# Appendix. Filtering of groove-induced force ripple by a circular wafer

## 1. Model and result

Cartesian coordinates $(x,y)$ are fixed in the pad, with $x$ normal to the grooves and $y$ along them. The groove pitch is $L$ and the groove wavenumber is $k=2\pi/L$. The wafer has radius $R$, and its centre lies at $(x_c(t),y_c(t))$. Positions measured from the centre are $\xi=x-x_c$ and $\eta=y-y_c$, or $r$ and $\theta$ in polar form, with $\xi=r\cos\theta$. The velocity of the centre relative to the pad has the component $v_n=dx_c/dt$ normal to the grooves and the component $v_t=dy_c/dt$ along them.

Three premises define the model.

**P1. Footprint.** The wafer is a flat disc that lies wholly on the grooved area. The shear stress is a force per unit nominal area, and it is integrated over the whole disc.

**P2. Direction.** At each instant the shear traction has one direction over the whole wafer, that of the pad's velocity relative to the wafer. The magnitude of the total force is then the integral of the magnitude of the stress.

**P3. Modulation.** The magnitude of the stress is a prescribed pattern fixed in the pad,

$$
\tau(x)=\tau_0\,[1+A_1\cos kx],\qquad 0\le A_1\le 1, \tag{1}
$$

where $\tau_0$ and $A_1$ are constant in space and time. The origin of $x$ is placed at a stress maximum.

If the local traction is directed along the local sliding velocity, P2 is met when wafer and pad are in relative translation, because all points of the wafer then share one sliding velocity. Under the same condition it is also met on a rotary table with matched rotation rates. Let the pad turn at angular velocity $\Omega_p$ and the wafer at $\Omega_w$ about parallel axes of unit vector $\hat{\mathbf n}$. Let $\mathbf d$ lead from the pad axis to the wafer centre, and $\mathbf r$ from the wafer centre to a point of its face. The velocity of the pad relative to the wafer at that point is

$$
\mathbf V=\Omega_p\,\hat{\mathbf n}\times(\mathbf d+\mathbf r)-\Omega_w\,\hat{\mathbf n}\times\mathbf r
=\Omega_p\,\hat{\mathbf n}\times\mathbf d+(\Omega_p-\Omega_w)\,\hat{\mathbf n}\times\mathbf r , \tag{2}
$$

which is independent of $\mathbf r$ when $\Omega_p=\Omega_w$.

The total shear force, and its value without modulation, are

$$
F(t)=\iint_{r\le R}\tau(x_c+\xi)\,d\xi\,d\eta,\qquad F_0=\pi R^2\tau_0 . \tag{3}
$$

The result to be derived is

$$
F(t)=F_0\,[1+A_1H(z)\cos kx_c(t)],\qquad H(z)=\frac{2J_1(z)}{z},\qquad z=\frac{2\pi R}{L}, \tag{4}
$$

where $J_\nu$ denotes the Bessel function of the first kind of order $\nu$. For a constant, nonzero $v_n$ the force is a sinusoid about $F_0$. Its amplitude $\Delta F$, defined as half the peak-to-peak excursion, and its frequency $f$, in cycles per unit time, are

$$
\frac{\Delta F}{F_0}=A_1\left|\frac{2J_1(z)}{z}\right|,\qquad f=\frac{|v_n|}{L}. \tag{5}
$$

## 2. Route I: summation over chords

The first route evaluates the integral (3) directly, by cutting the wafer into strips parallel to the grooves.

### Reduction to one dimension

The stress (1) is constant along any line of fixed $\xi$. The disc cuts from such a line a chord of length

$$
\ell(\xi)=2\sqrt{R^2-\xi^2},\qquad |\xi|\le R .
$$

Integration over $\eta$ therefore leaves

$$
F=\tau_0\int_{-R}^{R}\ell(\xi)\,\bigl[1+A_1\cos(kx_c+k\xi)\bigr]\,d\xi . \tag{6}
$$

The integral of $\ell$ is the area $\pi R^2$, so the first term in the bracket gives $F_0$. In the second term the addition theorem separates the position of the wafer from the position within it:

$$
\cos(kx_c+k\xi)=\cos kx_c\,\cos k\xi-\sin kx_c\,\sin k\xi .
$$

The chord length is even in $\xi$ and $\sin k\xi$ is odd, so their product integrates to zero. With $s=\xi/R$ and $z=kR$, the remainder is

$$
F=F_0\,[1+A_1H(z)\cos kx_c],\qquad
H(z)=\frac{2}{\pi}\int_{-1}^{1}\sqrt{1-s^2}\,\cos zs\;ds . \tag{7}
$$

At this stage $H$ is defined by the integral. The weight $(2/\pi)\sqrt{1-s^2}$ is non-negative and has unit integral, so $H$ is an average of $\cos zs$. It follows that $H(0)=1$ and $|H(z)|\le 1$: the relative ripple of the force cannot exceed that of the stress.

### Evaluation by moments

For fixed $z$ the power series of $\cos zs$ converges uniformly on $|s|\le 1$, and it may be integrated term by term:

$$
H(z)=\frac{2}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^nz^{2n}}{(2n)!}\,M_n,\qquad
M_n=\int_{-1}^{1}s^{2n}\sqrt{1-s^2}\;ds . \tag{8}
$$

The substitution $q=s^2$ turns each moment into Euler's beta integral,

$$
M_n=\int_0^1q^{\,n-1/2}(1-q)^{1/2}\,dq=\frac{\Gamma(n+\tfrac12)\,\Gamma(\tfrac32)}{\Gamma(n+2)} .
$$

The gamma functions are $\Gamma(n+\tfrac12)=(2n)!\sqrt\pi/(4^n n!)$, $\Gamma(\tfrac32)=\sqrt\pi/2$ and $\Gamma(n+2)=(n+1)!$. Hence

$$
M_n=\frac{\pi}{2}\,\frac{(2n)!}{4^n\,n!\,(n+1)!}. \tag{9}
$$

When (9) is inserted in (8), the factors $(2n)!$ cancel, and so do $2/\pi$ and $\pi/2$:

$$
H(z)=\sum_{n=0}^{\infty}\frac{(-1)^n}{n!\,(n+1)!}\left(\frac z2\right)^{2n}
=1-\frac{z^2}{8}+\frac{z^4}{192}-\dots \tag{10}
$$

The Bessel function of non-negative integer order $\nu$ has the series

$$
J_\nu(z)=\sum_{n=0}^{\infty}\frac{(-1)^n}{n!\,(n+\nu)!}\left(\frac z2\right)^{2n+\nu}. \tag{11}
$$

Series (10) is series (11) for $\nu=1$, divided by $z/2$. Thus $H(z)=2J_1(z)/z$, which establishes (4).

### Frequency

Time enters (7) through the phase $kx_c(t)$, and the coordinate $y_c$ is absent. For constant $v_n$ the phase is $kx_c(0)+kv_nt$. It changes by $2\pi$ in the time $L/|v_n|$, so $f=|v_n|/L$. During that time the cosine passes through both $+1$ and $-1$, so $\Delta F=F_0A_1|H|$. These are the two statements of (5). If the wafer slides at speed $V$ at an angle $\beta$ to the groove direction, then $f=V|\sin\beta|/L$. Sliding along the grooves gives a constant force.

## 3. Route II: a differential equation in the disc radius

The second route treats the radius of the disc as a variable. It obtains the force from a differential equation and uses none of the equations (6) to (11).

### The field equation

Write the stress as $\tau=\tau_0(1+A_1u)$, with $u=\cos kx$. The pattern $u$ is smooth and satisfies the two-dimensional Helmholtz equation,

$$
\nabla^2u+k^2u=0 . \tag{12}
$$

At a fixed instant, consider discs of arbitrary radius $r$ concentric with the wafer. Define the integral of $u$ over such a disc and the mean of $u$ on its rim:

$$
G(r)=\int_0^r\!\!\int_0^{2\pi}u(r',\theta)\,r'\,d\theta\,dr',\qquad
m(r)=\frac{1}{2\pi}\int_0^{2\pi}u(r,\theta)\,d\theta .
$$

By (3), the force on the wafer is

$$
F=F_0+\tau_0A_1\,G(R). \tag{13}
$$

### Two relations between the disc integral and the rim mean

An increase of the radius by $dr$ adds a ring of area $2\pi r\,dr$, on which the mean of $u$ is $m(r)$. With a prime on $G$ or $m$ denoting $d/dr$,

$$
G'(r)=2\pi r\,m(r). \tag{14}
$$

The second relation comes from integrating (12) over the disc. The divergence theorem converts the integral of $\nabla^2u$ into the outward flux of $\nabla u$ through the rim, and that flux is $2\pi r\,m'(r)$. Therefore

$$
\int_0^{2\pi}\frac{\partial u}{\partial r}\,r\,d\theta=2\pi r\,m'(r)=-k^2G(r). \tag{15}
$$

Equation (15) shows that the ripple force on the entire wafer is fixed by the normal gradient of the pattern on its rim.

From (14), $m=G'/(2\pi r)$, and so $2\pi r\,m'=G''-G'/r$. Substitution in (15) eliminates $m$:

$$
G''-\frac{G'}{r}+k^2G=0 . \tag{16}
$$

### Solution and normalisation

Put $G=r\,g(r)$. Then $G'=g+rg'$ and $G''=2g'+rg''$, and (16) multiplied by $r$ becomes

$$
r^2g''+rg'+(k^2r^2-1)\,g=0 .
$$

This is Bessel's equation of order one in the variable $kr$. Its general solution gives

$$
G(r)=C_1\,rJ_1(kr)+C_2\,rY_1(kr), \tag{17}
$$

where $Y_1$ is the Bessel function of the second kind.

Both constants follow from the limit of a small disc. Since $u$ is continuous, $G(r)/(\pi r^2)$ tends to the value $u_c$ of the pattern at the centre, and in particular $G$ tends to zero. For small argument, $J_1(kr)\sim kr/2$ and $Y_1(kr)\sim-2/(\pi kr)$. The second term of (17) tends to the constant $-2C_2/(\pi k)$, which forces $C_2=0$. The first term behaves as $C_1kr^2/2$, and equating this to $\pi r^2u_c$ gives $C_1=2\pi u_c/k$. Hence

$$
G(r)=\frac{2\pi r}{k}\,J_1(kr)\,u_c=\pi r^2\,\frac{2J_1(kr)}{kr}\,u_c . \tag{18}
$$

The mean of the pattern over a disc is thus its central value multiplied by $2J_1(kr)/(kr)$. Setting $r=R$ and $u_c=\cos kx_c$ in (18), and inserting the result in (13), establishes (4) a second time.

### Frequency

In the coordinates $(\xi,\eta)$ the domain of integration is fixed and the pattern moves, as $u(x_c+\xi,\,y_c+\eta)$. For constant relative velocity, a time derivative acts on the pattern as the operator $v_n\partial_x+v_t\partial_y$. Parallel grooves have $\partial_yu=0$, and (12) then reads $\partial_x^2u=-k^2u$. Differentiating twice under the integral sign gives

$$
\frac{d^2G(R)}{dt^2}=-(kv_n)^2\,G(R). \tag{19}
$$

This is the equation of a harmonic oscillation of angular frequency $k|v_n|$, so $f=k|v_n|/2\pi=|v_n|/L$. The central value $u_c$ ranges between $-1$ and $+1$, so (13) and (18) give $\Delta F=F_0A_1|2J_1(z)/z|$. Both statements of (5) are recovered.

## 4. What each route assumes

### Premises common to both routes

Both routes use P1 to P3, and neither restricts the ratio $R/L$. Equation (4) holds at each instant for any motion that satisfies P2. The single frequency in (5) requires in addition that $v_n$ be constant. In both routes $F$ is the force applied at the interface, and no equation of motion for the wafer or its holder enters.

The constancy of $\tau_0$ in P3 is a condition on the loading. Suppose that the stress is $\tau=\mu p$, with local pressure $p$ and a uniform friction coefficient $\mu$. Integration gives $F=\mu N$, where $N$ is the total normal force. A prescribed pressure pattern of the form (1) then gives $N$ the same relative ripple as $F$. If $N$ is instead held constant, $F$ is constant too, and $\tau_0$ has to vary as $1/(1+A_1H\cos kx_c)$, which P3 excludes unless $A_1H=0$ or $x_c$ is constant. A constant normal force is compatible with P3 when the pressure is uniform and the modulation resides in the friction coefficient, $\mu=\mu_0(1+A_1\cos kx)$, so that $\tau_0=\mu_0p$.

### Route I assumes a one-dimensional pattern

The reduction to (6) requires the stress to be constant along the grooves. The circular shape enters afterwards, through the function $\ell(\xi)$. For any footprint whose chord length is even in $\xi$, the same steps give

$$
H=\frac{\int\ell(\xi)\cos k\xi\;d\xi}{\int\ell(\xi)\,d\xi}. \tag{20}
$$

A square of side $2R$ with two edges parallel to the grooves has constant $\ell$, and its filter is $\sin z/z$. The Bessel function in (4) is therefore a consequence of the circular outline.

The chord integral is linear in the stress, so it also accepts a waveform with several harmonics. A finite sum of terms $A_j\cos(jkx+\phi_j)$ in place of the single cosine in (1) gives

$$
\frac{F}{F_0}=1+\sum_jA_j\,H(jz)\cos(jkx_c+\phi_j). \tag{21}
$$

At constant $v_n$, harmonic $j$ appears at the frequency $j|v_n|/L$ with the relative amplitude $|A_jH(jz)|$.

### Route II assumes a single wavenumber and a circular rim

The steps from (12) to (18) use the Helmholtz equation, the smoothness of $u$ throughout the disc, and a family of concentric circles. They make no use of the direction of the grooves. Equation (18) therefore holds for any smooth solution of (12). Two perpendicular groove families of equal pitch whose modulations add have $u=\cos kx+\cos ky$. For $A_1\le\tfrac12$, which keeps the stress magnitude non-negative, they give

$$
F=F_0\,\bigl[1+A_1H(z)\,(\cos kx_c+\cos ky_c)\bigr], \tag{22}
$$

with the same filter as a single family. The parallel geometry enters after (18), through the central value $u_c=\cos kx_c$ that gives (4) and through the condition $\partial_yu=0$ that gives (19). At constant velocity the crossed pattern contains the two frequencies $|v_n|/L$ and $|v_t|/L$.

| Ingredient | Route I | Route II |
|---|---|---|
| Property of the pattern used for the amplitude | constant along the grooves | smooth solution of (12) |
| Property of the footprint used | chord length $\ell(\xi)$ | circular rim |
| Mathematical tools | termwise integration, beta integral | divergence theorem, Bessel's equation |
| Origin of $J_1$ | its power series | the solution regular at the centre |
| Origin of $H(0)=1$ | unit integral of the chord weight | limit of a small disc |
| Origin of the frequency | advance of the phase $kx_c$ | oscillator equation (19) |

### Both routes assume a mean stress that is uniform up to the rim

The role of this premise follows from replacing $\tau_0$ by $\tau_0w(r)$, with the model weight $w=2(1-r^2/R^2)$. This weight vanishes at the rim and leaves $F_0$ unchanged.

In Route I, integration of $w$ along a chord replaces $\ell$ by $(8R/3)(1-s^2)^{3/2}$. The beta integral for the moments of $(1-s^2)^{3/2}$ equals $3M_n/[2(n+2)]$, so each term of (10) is multiplied by $2/(n+2)$. Comparison with (11) for $\nu=2$ identifies the new filter as $8J_2(z)/z^2$.

In Route II, equations (14) and (18), with the identity $d[z^\nu J_\nu(z)]/dz=z^\nu J_{\nu-1}(z)$, give the rim mean $m(r)=u_cJ_0(kr)$. Summing the rings with the weight $w$ and integrating by parts gives, with $\rho=r/R$,

$$
H_w(z)=4\int_0^1(1-\rho^2)\,J_0(z\rho)\,\rho\,d\rho=\frac{8}{z}\int_0^1\rho^2J_1(z\rho)\,d\rho=\frac{8J_2(z)}{z^2}. \tag{23}
$$

The two routes agree again. The radial distribution of the mean stress changes the amplitude of the ripple and the positions of its zeros, and it leaves the frequency unchanged.

## 5. Consequences for a sapphire wafer on a parallel-groove pad

### Zeros and envelope

The ripple vanishes at the positive zeros of $J_1$. The first lies at $z$ = 3.832, where the wafer diameter is 1.22 pitches. The filter changes sign at each zero. Where $H$ is negative, the force is least when the wafer centre lies over a stress maximum. Since $dH/dz=-2J_2(z)/z$, the extrema of $H$ at positive $z$ lie at the zeros of $J_2$. The first is at $z$ = 5.136, where $H$ = −0.132.

For large $z$, the asymptotic form $J_1(z)\simeq\sqrt{2/(\pi z)}\,\cos(z-3\pi/4)$ gives

$$
H\simeq E\cos\!\left(\frac{2\pi R}{L}-\frac{3\pi}{4}\right),\qquad
E=\sqrt{\frac{8}{\pi}}\;z^{-3/2}=\frac{1}{\pi^2}\left(\frac LR\right)^{3/2}. \tag{24}
$$

In this limit the zeros lie at $2R/L\simeq n+\tfrac14$ and the extrema at $2R/L\simeq n+\tfrac34$, with integer $n$. A whole number of pitches across the diameter thus leaves a ripple of about $A_1E/\sqrt2$ relative to $F_0$. At fixed $\tau_0$, $A_1$ and $L$, the envelope of the relative ripple falls as $R^{-3/2}$, while that of the absolute ripple, $F_0A_1E$, grows as $R^{1/2}$.

The filter swings about zero with decreasing amplitude, changing sign first at $2R/L$ = 1.22 and then about once for each further pitch across the diameter. The figure shows the exact $H$ of (4) and the asymptotic envelope $\pm E$ of (24) against $2R/L=z/\pi$, the only parameter on which they depend. The envelope, although derived for large $z$, already follows the swings closely at the first minimum, where $H$ = −0.132.

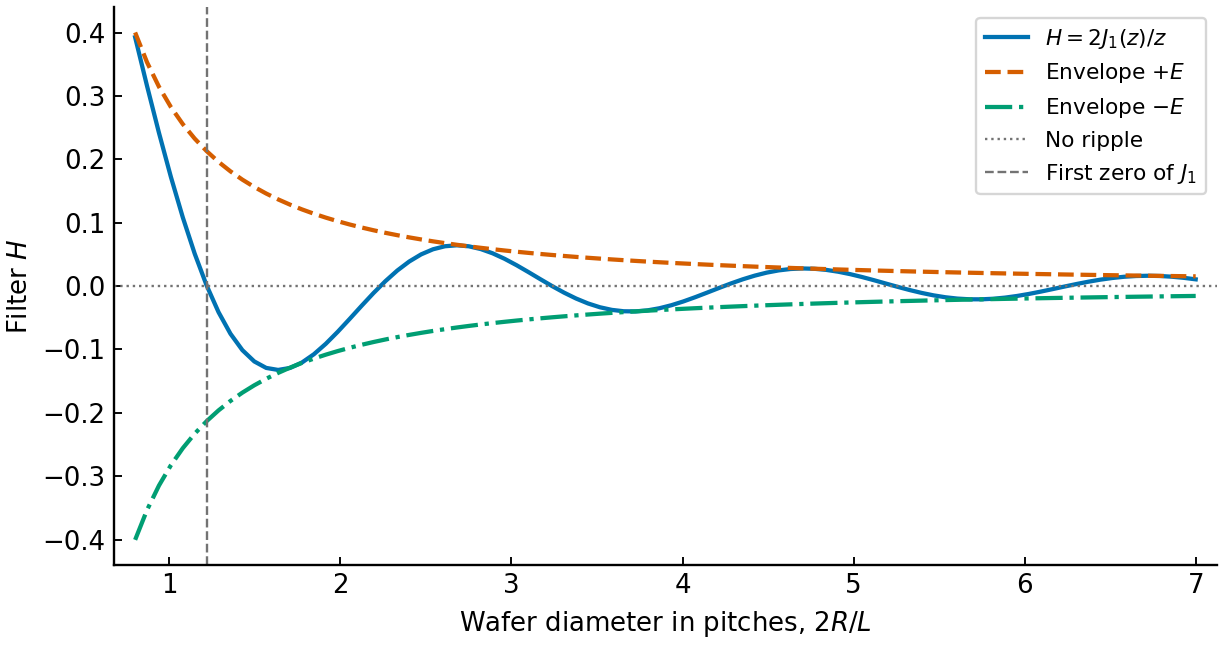

### Translation at constant velocity

Take a sapphire wafer of diameter 50 mm that crosses the grooves with $v_n$ = 0.3 m/s. The pad is described by assumed parameters: a pitch of 3 mm, a mean shear stress of 10 kPa and a modulation $A_1$ = 0.2. No material constant of sapphire appears in (4), and the numbers that follow belong to this model.

The size parameter is $z$ = 52.36, and the closed form (4) gives $H$ = 0.004076. Numerical integration over chords, from (7), gives 0.004076. Numerical integration of the rim flux, from (15), gives 0.004076. The asymptotic form (24) gives 0.004068. The force without modulation is $F_0$ = 19.6 N. The ripple has the relative amplitude 8.15 × 10⁻⁴, the absolute amplitude 16.0 mN and the frequency 100 Hz.

The table repeats the calculation for further assumed pitches, with the other inputs unchanged.

| $L$ (mm) | $2R/L$ | $H$ | $E$ | $\Delta F$ (mN) | $f$ (Hz) |
|---|---|---|---|---|---|
| 1 | 50.00 | −5.72 × 10⁻⁴ | 8.11 × 10⁻⁴ | 2.25 | 300 |
| 2 | 25.00 | 0.00161 | 0.00229 | 6.34 | 150 |
| 3 | 16.67 | 0.00408 | 0.00421 | 16.0 | 100 |
| 4 | 12.50 | 0.00463 | 0.00648 | 18.2 | 75 |
| 8 | 6.25 | 3.50 × 10⁻⁴ | 0.0183 | 1.37 | 37.5 |

The coarsest pitch has the largest envelope but the smallest ripple in the table, because its value of $2R/L$ has the form $n+\tfrac14$ and lies close to a zero of the filter. The two zeros that enclose the pitch of 3 mm lie at $L$ = 2.899 mm and $L$ = 3.077 mm.

### Rotation at matched rates

On a rotary table with $\Omega_p=\Omega_w=\Omega$, the sliding speed given by (2) is the constant $\Omega d$, where $d=|\mathbf d|$. In the pad frame the wafer centre travels on a circle of radius $d$ about the pad axis. If that axis lies at $x=x_0$, a suitable origin of time gives $x_c=x_0+d\cos\Omega t$. The instantaneous frequency, defined as the magnitude of the rate of change of the phase divided by $2\pi$, is

$$
f(t)=\frac{|v_n(t)|}{L}=\frac{\Omega d}{L}\,|\sin\Omega t| . \tag{25}
$$

It passes twice per revolution from zero to $\Omega d/L$ and back, and its integral over one revolution is $4d/L$ cycles. Provided $2d\ge L$, the phase covers a full period of the cosine, and $\Delta F$ keeps the value in (5). The Jacobi–Anger expansion resolves the time dependence in (4) into

$$
\cos kx_c=J_0(kd)\cos kx_0+2\sum_{n=1}^{\infty}J_n(kd)\cos\!\left(kx_0+\frac{n\pi}{2}\right)\cos n\Omega t . \tag{26}
$$

The spectrum of the ripple consists of lines at multiples of the rotation frequency $\Omega/2\pi$, and every line carries the same factor $F_0A_1H(z)$.

For the same wafer and the pitch of 3 mm, take $d$ = 60 mm and a rotation frequency of 1.0 Hz. The sliding speed is 0.377 m/s. The instantaneous frequency sweeps between zero and 126 Hz, with a time average of 80 Hz, and the ripple amplitude remains 16.0 mN.